Dear colleague,

A molecule whose symmetry forbids a permanent dipole moment can acquire one by rotating, because the centrifugal force deforms it. I derive this moment for you below, then the selection rules and line strengths that it gives in the point groups Td and D3h, and from these the radiative lifetimes of the lowest rotational levels of a model of H₃⁺.

1. Premises and conventions

(a) The molecule is nonlinear and is in a nondegenerate electronic state, treated in the Born–Oppenheimer approximation. The body axes x, y, z, labelled by α, β, γ, obey the Eckart conditions and are principal axes at equilibrium, with moments of inertia I_α. The potential is harmonic, ½ Σ_n ω_n²Q_n², in mass-weighted normal coordinates Q_n with momenta P_n. Each member of a degenerate set has its own index n.

(b) The point group leaves no nonzero vector invariant, so the equilibrium dipole moment vanishes. The dipole moment d is taken about the centre of mass, which fixes its meaning for an ion, and is linear in the normal coordinates:

d_α = Σ_n (∂d_α/∂Q_n) Q_n.   (1)

(c) The molecule is in its vibrational ground state. I expand the inverse inertia tensor to first order in the Q_n and keep the coupling of rotation and vibration to first order in the wave function. In energy denominators I drop rotational energy differences, Coriolis splittings included, beside ħω_n. The results are thus the leading terms for rotational spacings small compared with the vibrational quanta and for deformations small compared with the molecule.

(d) Radiation is electric dipole radiation, in SI units. Nuclear spin enters through the Pauli principle and has no interaction of its own.

The angular momentum is ħJ, so that its components are dimensionless. Let u_Lα be the cosine of the angle between the laboratory axis L = X, Y, Z and the body axis α. The body components obey the commutation rules with reversed sign,

[J_α, J_β] = −i Σ_γ ε_αβγ J_γ,   [J_α, u_Lβ] = −i Σ_γ ε_αβγ u_Lγ,   (2)

where ε_αβγ is the antisymmetric symbol. The rotor states are |J,k,M⟩, with projection k on the body axis z and M on the laboratory axis Z, and K = |k|.

2. The centrifugal force on a normal mode

Under premise (a) the nuclear motion is governed by the Watson Hamiltonian,

H = (ħ²/2) Σ_βγ (J_β − p_β) G_βγ (J_γ − p_γ) + ½ Σ_n (P_n² + ω_n²Q_n²) + U.

Here ħp is the vibrational angular momentum, bilinear in the Q_n and P_n, and U = −(ħ²/8) Σ_β G_ββ. The matrix G is the inverse of a tensor that agrees with the instantaneous inertia tensor through first order in the Q_n. I write that inertia tensor as

I_βγ = I_β δ_βγ + Σ_n a_n^βγ Q_n,   a_n^βγ = ∂I_βγ/∂Q_n,

with the derivatives taken at equilibrium and symmetric in β and γ. A small change δI of a matrix I changes its inverse by −I⁻¹ δI I⁻¹, so

G_βγ = δ_βγ/I_β − Σ_n a_n^βγ Q_n/(I_β I_γ).

The part of H that is quadratic in J therefore consists of the rigid rotor, H_rot = Σ_β ħ²J_β²/(2I_β), and a coupling linear in the coordinates:

H₁ = −Σ_n f_n Q_n,   f_n = ħ² Σ_βγ a_n^βγ J_β J_γ/(2 I_β I_γ).   (3)

The operator f_n is the centrifugal force on mode n. It is Hermitian because a_n^βγ is symmetric. If you regard it for a moment as a number, completing the square gives

½ω_n²Q_n² − f_n Q_n = ½ω_n²(Q_n − f_n/ω_n²)² − f_n²/(2ω_n²).

The mode is displaced by

δQ_n = f_n/ω_n² = ħ² Σ_βγ a_n^βγ J_β J_γ/(2 ω_n² I_β I_γ),   (4)

and the energy is lowered by f_n²/(2ω_n²). Since f_n does not commute with the direction cosines, I now use perturbation theory to find the order in which the operators enter the dipole moment.

3. The effective dipole moment

Let |0⟩ be the vibrational ground state and |1_n⟩ the state with one quantum in mode n. The coordinate Q_n takes |0⟩ into q_n|1_n⟩, where q_n² = ħ/(2ω_n). For a rotational state |r⟩, premise (c) gives the perturbed state

|Ψ_r⟩ = |0⟩|r⟩ + Σ_n [q_n/(ħω_n)] |1_n⟩ f_n|r⟩.

The laboratory component of the dipole moment is d_L = Σ_α u_Lα d_α. By (1) it has no matrix element within the unperturbed ground state. To first order it connects the unperturbed part of one state with the correction of the other, which can happen in two ways:

⟨Ψ_r′|d_L|Ψ_r⟩ = Σ_α Σ_n (∂d_α/∂Q_n) [q_n²/(ħω_n)] ⟨r′|u_Lα f_n + f_n u_Lα|r⟩.

Now q_n²/(ħω_n) = 1/(2ω_n²). The right side is therefore the matrix element, between rotational states, of the operator

μ_L = ½ Σ_α (u_Lα μ_α + μ_α u_Lα),   (5)

whose body components are

μ_α = Σ_βγ θ_α^βγ J_β J_γ,   (6)

θ_α^βγ = ħ² Σ_n (∂d_α/∂Q_n) a_n^βγ/(2 ω_n² I_β I_γ).   (7)

This is the distortion-induced dipole moment. It equals the moment (1) evaluated at the displacement (4), and it enters (5) in symmetrised order. The sums over β and γ run over both orders of each pair. A mode contributes to (7) if it both changes the dipole moment and changes the inertia tensor. In second order the same perturbation gives the quartic distortion energy

H_dist = −Σ_n q_n² f_n²/(ħω_n) = −Σ_n f_n²/(2ω_n²).   (8)

The remaining terms of H add nothing to (5) in this order. Those without J can add a constant vector to μ_α. Those linear in J, the Coriolis terms, have vibrational factors with one momentum, whose matrix elements between real oscillator functions are imaginary. The two ways of connecting the states then enter with opposite signs and give the commutator of J_β with u_Lα. By (2) this is again a direction cosine, so these terms too amount to a constant vector in the body frame. Such a vector must be invariant under the point group, and by premise (b) it is zero.

4. The form imposed by symmetry

An operation of the point group transforms d_α as a vector and a_n^βγ as a tensor of second rank, and it mixes the modes of a degenerate set by an orthogonal matrix. Within each set ω_n is common, and the sum in (7) is a scalar product that this mixing leaves unchanged. Hence θ_α^βγ is an invariant tensor whose components transform as products of three coordinates. Inversion reverses the sign of every such product, so θ_α^βγ vanishes for a molecule with a centre of symmetry.

For Td I place x, y and z along the three twofold axes. Each twofold rotation reverses two coordinates, so a component survives if the numbers of its x, y and z indices are all even or all odd. With three indices, each letter must then occur once. The threefold rotations permute x, y and z cyclically, and θ_α^βγ is symmetric in β and γ, so the six surviving components have a common value θ. The diagonal mirror planes interchange two coordinates and impose nothing further. Equation (6) becomes

μ_x = θ(J_yJ_z + J_zJ_y),
μ_y = θ(J_zJ_x + J_xJ_z),
μ_z = θ(J_xJ_y + J_yJ_x).   (9)

For D3h I place z along the threefold axis and x along a twofold axis. Reflection in the plane z = 0 requires an even number of z indices. The components with two z indices form vectors in that plane, and the threefold rotation makes them vanish. For the components without z, use the combinations x + iy and x − iy, which the threefold rotation multiplies by exp(2πi/3) and exp(−2πi/3). A product of three of them is invariant if all three are of the same kind. This leaves the real and imaginary parts of (x + iy)³, and the twofold rotation about x, which reverses y, selects the real part, x³ − 3xy². Thus

θ_x^xx = θ,   θ_x^yy = θ_y^xy = θ_y^yx = −θ,

and (6) becomes

μ_x = θ(J_x² − J_y²),
μ_y = −θ(J_xJ_y + J_yJ_x),
μ_z = 0.   (10)

In each group one constant θ fixes the whole rotational spectrum's transition moments.

5. Rules common to both groups

You can read from these components that both tensors are symmetric in all three indices and vanish on contraction of any two. Their squared norms, the sums of the squares of all components, are

‖θ‖² = 6θ² for Td,   ‖θ‖² = 4θ² for D3h.   (11)

Moving u_Lα through J_β or J_γ produces, by (2), a symbol ε antisymmetric in two indices of θ_α^βγ. Its contraction with a fully symmetric tensor is zero. The order of the factors in (5) is therefore immaterial, and

μ_L = Σ_αβγ θ_α^βγ u_Lα J_β J_γ.   (12)

This operator is a vector under rotations of the laboratory axes, so a transition from J to J′ needs J′ − J = 0 or ±1.

Rotations of the body axes give a second condition. The operators −J_α obey the ordinary commutation rules, and (2) shows that u_Lα and J_α are vectors with respect to them. Symmetric traceless tensors with three indices form the irreducible representation of rank 3, so (12) is a combination of the seven components of a spherical tensor of rank 3. I call its coefficients t_q, with q from −3 to 3, and normalise them so that Σ_q |t_q|² = ‖θ‖². The Wigner–Eckart theorem gives

⟨J′,k′,M′|μ_L|J,k,M⟩ = ρ Σ_q t_q ⟨J,k;3,q|J′,k′⟩,   (13)

where the last bracket is a Clebsch–Gordan coefficient. The factor ρ depends on J, J′, M, M′ and L, but not on k, k′ or the tensor. The triangle condition on the coefficient requires J + J′ ≥ 3. Consequently no line joins J = 0 to J = 1: the line R(0) is absent. No line lies within J = 1 either.

6. Line strengths in D3h

I define the line strength as

S = Σ_L Σ_M Σ_M′ |⟨J′,k′,M′|μ_L|J,k,M⟩|².

Put J₊ = J_x + iJ_y and J₋ = J_x − iJ_y, and likewise u_L₊ = u_Lx + iu_Ly and u_L₋ = u_Lx − iu_Ly. Equation (10) says that μ_x + iμ_y = θJ₋² and μ_x − iμ_y = θJ₊². Hence

μ_L = (θ/2)(u_L₋ J₋² + u_L₊ J₊²).   (14)

From (2), [J_z, J₋] = J₋ and [J_z, u_L₋] = u_L₋, so each of these two operators raises k by one. The first term of (14) raises k by three and the second lowers it by three:

Δk = ±3.

The rule applies to the signed quantum number. It allows k = −2 to go to k′ = 1, for instance, and so connects K = 2 with K = 1.

The ladder rule is J₋|J,k,M⟩ = √[(J − k)(J + k + 1)] |J,k+1,M⟩. Applied twice, it gives the state with projection κ = k + 2, multiplied by a factor whose square is

(J − k)(J − k − 1)(J + k + 1)(J + k + 2).

The direction cosine supplies the third step. The integral of three rotation matrices gives

Σ_L Σ_M Σ_M′ |⟨J′,κ+1,M′|u_L₋|J,κ,M⟩|² = 2(2J + 1) C²,

where C = ⟨J,κ;1,1|J′,κ+1⟩ and the factor 2 is the value of Σ_L u_L₊u_L₋. The squared coefficients are

C² = (J + κ + 1)(J + κ + 2)/[(2J + 1)(2J + 2)] for J′ = J + 1,
C² = (J − κ)(J + κ + 1)/[2J(J + 1)] for J′ = J,
C² = (J − κ)(J − κ − 1)/[2J(2J + 1)] for J′ = J − 1.

Multiply the two factors, include θ²/4 from (14), and put κ = k + 2. The strengths for k → k + 3, with J′ = J + 1, J and J − 1 in turn, are

S₊ = θ²(J − k)(J − k − 1)(J + k + 1)(J + k + 2)(J + k + 3)(J + k + 4)/[4(J + 1)],   (15)

S₀ = θ²(2J + 1)(J − k)(J − k − 1)(J − k − 2)(J + k + 1)(J + k + 2)(J + k + 3)/[4J(J + 1)],   (16)

S₋ = θ²(J − k)(J − k − 1)(J − k − 2)(J − k − 3)(J + k + 1)(J + k + 2)/(4J).   (17)

The last two are for J ≥ 1. A rotation by π about x reverses k and interchanges the two terms of (14), so you obtain the strengths for k → k − 3 by replacing k with −k.

7. Branch strengths in Td

Let W(J→J′) be the sum of S over all k and k′, with each rotational state counted once and without nuclear-spin weights. The Clebsch–Gordan coefficients in (13) obey

Σ_k Σ_k′ ⟨J,k;3,q|J′,k′⟩⟨J,k;3,q′|J′,k′⟩ = δ_qq′ (2J′ + 1)/7.

It follows that W is ‖θ‖² times a function of J and J′ that is the same for both groups. I can therefore do the sum in D3h and carry it over to Td.

The products in (15) and (16) are binomial coefficients multiplied by factorials, and they are summed by the identity

Σ_m binom(m, a) binom(N − m, b) = binom(N + 1, a + b + 1).

In (15) take m = J − k, a = 2, b = 4 and N = 2J + 4; the product of the six factors containing k sums to 2!·4!·binom(2J + 5, 7). In (16) take a = b = 3 and N = 2J + 3; the product sums to 3!·3!·binom(2J + 4, 7). Doubling to include Δk = −3 and writing out the binomial coefficients gives, for D3h,

W(J→J+1) = (4/105) θ² J(J + 2)(2J − 1)(2J + 1)(2J + 3)(2J + 5),
W(J→J) = (2/35) θ² (J − 1)(J + 2)(2J − 1)(2J + 1)²(2J + 3),

the second for J ≥ 1. By (11) the sums for Td are larger by the factor 3/2. The R branch, which joins J to J + 1, and the Q branch, which lies within one J, thus have the strengths

W_R(J) = (2/35) θ² J(J + 2)(2J − 1)(2J + 1)(2J + 3)(2J + 5),   (18)

W_Q(J) = (3/35) θ² (J − 1)(J + 2)(2J − 1)(2J + 1)²(2J + 3).   (19)

The factors J and J − 1 reproduce the absence of R(0) and Q(1).

A Td molecule has three equal moments of inertia I, and its rigid-rotor energy is BJ(J + 1) with B = ħ²/(2I). In that approximation R(J) lies at the photon energy 2B(J + 1). The distortion energy (8) commutes with J² and acts within each J. Where it splits the states of one J, it replaces them by orthonormal combinations, which leaves the sums (18) and (19) unchanged. The sum (19) includes the matrix elements between states of equal energy, which give no line.

Dividing W by the number of initial states, (2J + 1)², gives the mean squared transition moment per state. For large J it tends to

(8/35)θ²J⁴ for J → J + 1,   (12/35)θ²J⁴ for J → J,   (8/35)θ²J⁴ for J → J − 1,

where the last follows from W(J→J−1) = W_R(J − 1). The squared moment grows as θ²J⁴ in every branch, and the three parts add to (4/5)θ²J⁴. You can recover this total from (9) by treating J as a classical vector. Then |μ|² = 4θ²(J_x²J_y² + J_y²J_z² + J_z²J_x²), and each of the three products has the mean J⁴/15 over all directions.

The angular momentum J runs upward from 2 in the figure, which shows the mean squared transition moments W/(2J + 1)² of Td from (18) and (19), divided by θ²J⁴, as curves through their values at integer J. You can see that J → J + 1 is the strongest branch at low J and that J → J overtakes it from J = 7 on, on the way to its limit 12/35. The branches J → J + 1 and J → J − 1 approach their common limit 8/35 from above and from below, the first much more slowly.

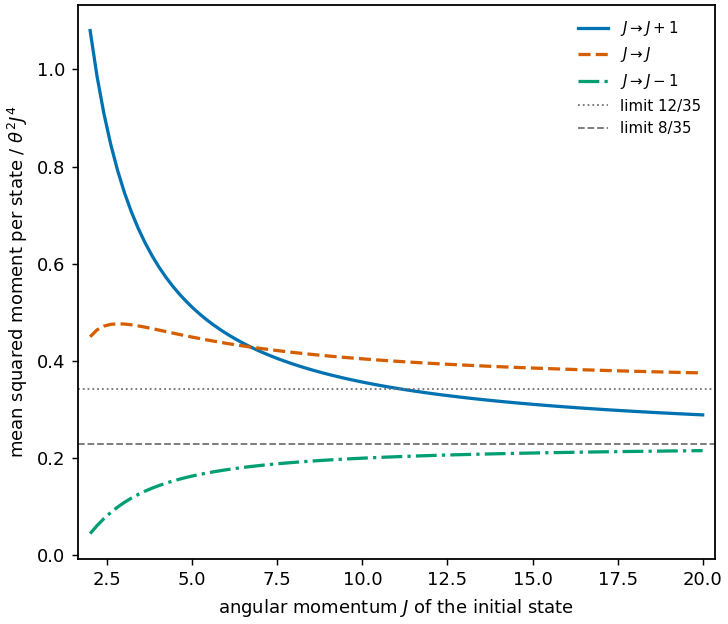

8. The constant θ for an equilateral triangle

For H₃⁺ I take three equal masses m at the corners of an equilateral triangle of side r, in the plane z = 0, with nucleus 1 on the positive x axis. Their equilibrium coordinates obey

Σ_i m x_i² = Σ_i m y_i² = mr²/2,   Σ_i m x_i y_i = 0.

Hence I_x = I_y = I = mr²/2 and I_z = 2I. With B = ħ²/(2I), the rigid-rotor energy is

E(J,K) = B[J(J + 1) − K²/2].   (20)

The triangle has three vibrations. The breathing mode preserves the symmetry and so creates no dipole moment. The other two form a degenerate pair of angular frequency ω, which I describe by two strains s₁ and s₂:

δx_i = s₁x_i + s₂y_i,   δy_i = s₂x_i − s₁y_i.

By the sums above, these displacements leave the centre of mass at rest, satisfy the rotational Eckart condition Σ_i m(x_i δy_i − y_i δx_i) = 0, and are orthogonal to the breathing mode. They therefore span the degenerate pair. Since Σ_i m(δx_i² + δy_i²) = 2I(s₁² + s₂²), the normal coordinates are Q₁ = √(2I) s₁ and Q₂ = √(2I) s₂.

To first order in the strains the inertia tensor has

I_xx = Σ_i m(y_i + δy_i)² = I(1 − 2s₁),
I_yy = Σ_i m(x_i + δx_i)² = I(1 + 2s₁),
I_xy = −Σ_i m(x_i + δx_i)(y_i + δy_i) = −2Is₂,

while I_zz is unchanged. The nonzero derivatives are

a₁^xx = −√(2I),   a₁^yy = √(2I),   a₂^xy = a₂^yx = −√(2I).

Insert them in (4), divide by √(2I), and use ħ²/(2ω²I²) = 2(B/ħω)². The centrifugal strains are

s₁ = −2(B/ħω)²(J_x² − J_y²),
s₂ = −2(B/ħω)²(J_xJ_y + J_yJ_x).   (21)

Rotation about x makes s₁ negative and so stretches the triangle along y, away from the axis of rotation.

The strain is a symmetric tensor with xx component s₁, yy component −s₁ and xy component s₂. Its linear relation to the dipole moment is an invariant tensor of third rank, so it has the form found in section 4:

d_x = d₀s₁,   d_y = −d₀s₂.

The constant d₀ is the dipole moment per unit strain. Inserting (21) reproduces both components of (10), with

θ = −2d₀(B/ħω)².   (22)

9. Allowed levels and their decay rates

I take the electronic state to be totally symmetric, as the vibrational ground state is. The product of the rotational and nuclear-spin functions must then change sign when two protons are exchanged. A cyclic permutation of the protons acts on the rotor as a rotation by 2π/3 about z, and multiplies |J,k,M⟩ by exp(±2πik/3). The exchange of protons 2 and 3 acts as a rotation by π about x, and turns |J,k,M⟩ into (−1)^J |J,−k,M⟩. The spin functions of total spin 3/2 are symmetric under all permutations, and those of total spin 1/2 belong to the two-dimensional representation of the permutation group.

Three cases follow. If K is not a multiple of 3, the states k = ±K belong to the two-dimensional representation and combine with spin 1/2 into one allowed level. If K is a positive multiple of 3, one combination of k = ±K is antisymmetric and gives one allowed level with spin 3/2. If K = 0, the state is antisymmetric for odd J and symmetric for even J. No spin function of three protons is fully antisymmetric, so the levels with K = 0 and even J do not exist.

The dipole operator does not act on spin and commutes with the permutations, so it takes allowed states into allowed states. A level of spin 1/2 is an equal superposition of k = K and k = −K with orthogonal spin functions, and both parts decay at the same rate. Its line strength is therefore given directly by (15) to (17), with the sign of k chosen so that |k + 3| equals the final K′. A level with K = 0 goes to k′ = 3 and k′ = −3 with equal strengths. Both belong to the one allowed level with K′ = 3, so the strength of that line is twice the value of the formula.

For an upper level of angular momentum J and an energy difference ΔE, the Einstein coefficient of spontaneous emission is

A = (ΔE/ħ)³ S/[3πε₀ħc³(2J + 1)].

With (22) this becomes

A = A₀ (ΔE/B)³ (S/θ²)/(2J + 1),   (23)

A₀ = B³θ²/(3πε₀ħ⁴c³) = 4d₀²B⁷/(3πε₀ħ⁸c³ω⁴).   (24)

The radiative lifetime τ of a level is the reciprocal of the sum of A over its downward lines.

10. Numerical illustration

I take the mass m = 1.008 amu as given. The model has three assumed parameters: the side r = 0.9 Å, the wavenumber ω/(2πc) = 2500 cm⁻¹ of the degenerate vibration, and the ratio d₀/(er) = 0.4, where e is the elementary charge. All the numbers that follow belong to this model. With dipole moments in debye (D), the constants are

B/hc = 41.3 cm⁻¹,
d₀ = 1.73 D,
θ = −9.44 × 10⁻⁴ D,
A₀ = 1.97 × 10⁻⁸ s⁻¹.

I consider the levels with J ≤ 3. Among them the largest difference of the rigid-rotor energies (20) bridged by the forces f₁ and f₂ is 4B, between K = 3 and K = 1, and it is 0.066 of ħω. The strains (21) are bounded by 2(B/ħω)²J(J + 1), which is 0.0065 at J = 3. 

By (20) the allowed levels (J,K), in order of increasing energy, have the following values of E/B:

(1,1): 1.5
(1,0): 2.0
(2,2): 4.0
(2,1): 5.5
(3,3): 7.5
(3,2): 10.0
(3,1): 11.5
(3,0): 12.0

The lowest level with J ≥ 4 is (4,4), at E/B = 12.0, so none of these can decay to a level outside the list. The rules Δk = ±3 and ΔJ = 0, ±1 leave six downward lines. For each I give the wavenumber, the strength from (16) or (17), and the rate from (23):

(2,2) → (1,1): 103 cm⁻¹, S/θ² = 6, A = 3.69 × 10⁻⁷ s⁻¹
(2,1) → (2,2): 61.9 cm⁻¹, S/θ² = 30, A = 3.98 × 10⁻⁷ s⁻¹
(3,2) → (2,1): 186 cm⁻¹, S/θ² = 60, A = 1.54 × 10⁻⁵ s⁻¹
(3,1) → (2,2): 310 cm⁻¹, S/θ² = 24, A = 2.84 × 10⁻⁵ s⁻¹
(3,1) → (3,2): 61.9 cm⁻¹, S/θ² = 210, A = 1.99 × 10⁻⁶ s⁻¹
(3,0) → (3,3): 186 cm⁻¹, S/θ² = 210, A = 5.37 × 10⁻⁵ s⁻¹

The first five use k = −K, and the last uses k = 0 with the factor 2 of section 9.

Three levels have no downward line. The level (1,1) is the lowest that exists. The level (1,0) would need K′ = 3, and hence J′ ≥ 3, which ΔJ = 0, ±1 excludes. The level (3,3) would need K′ = 0, but (3,0) lies above it and (2,0) is removed by the Pauli principle. Under premises (a) to (d) these three do not radiate, and the other five levels of the model have the radiative lifetimes

τ(2,2) = 2.71 × 10⁶ s,
τ(2,1) = 2.51 × 10⁶ s,
τ(3,2) = 6.51 × 10⁴ s,
τ(3,1) = 3.29 × 10⁴ s,
τ(3,0) = 1.86 × 10⁴ s.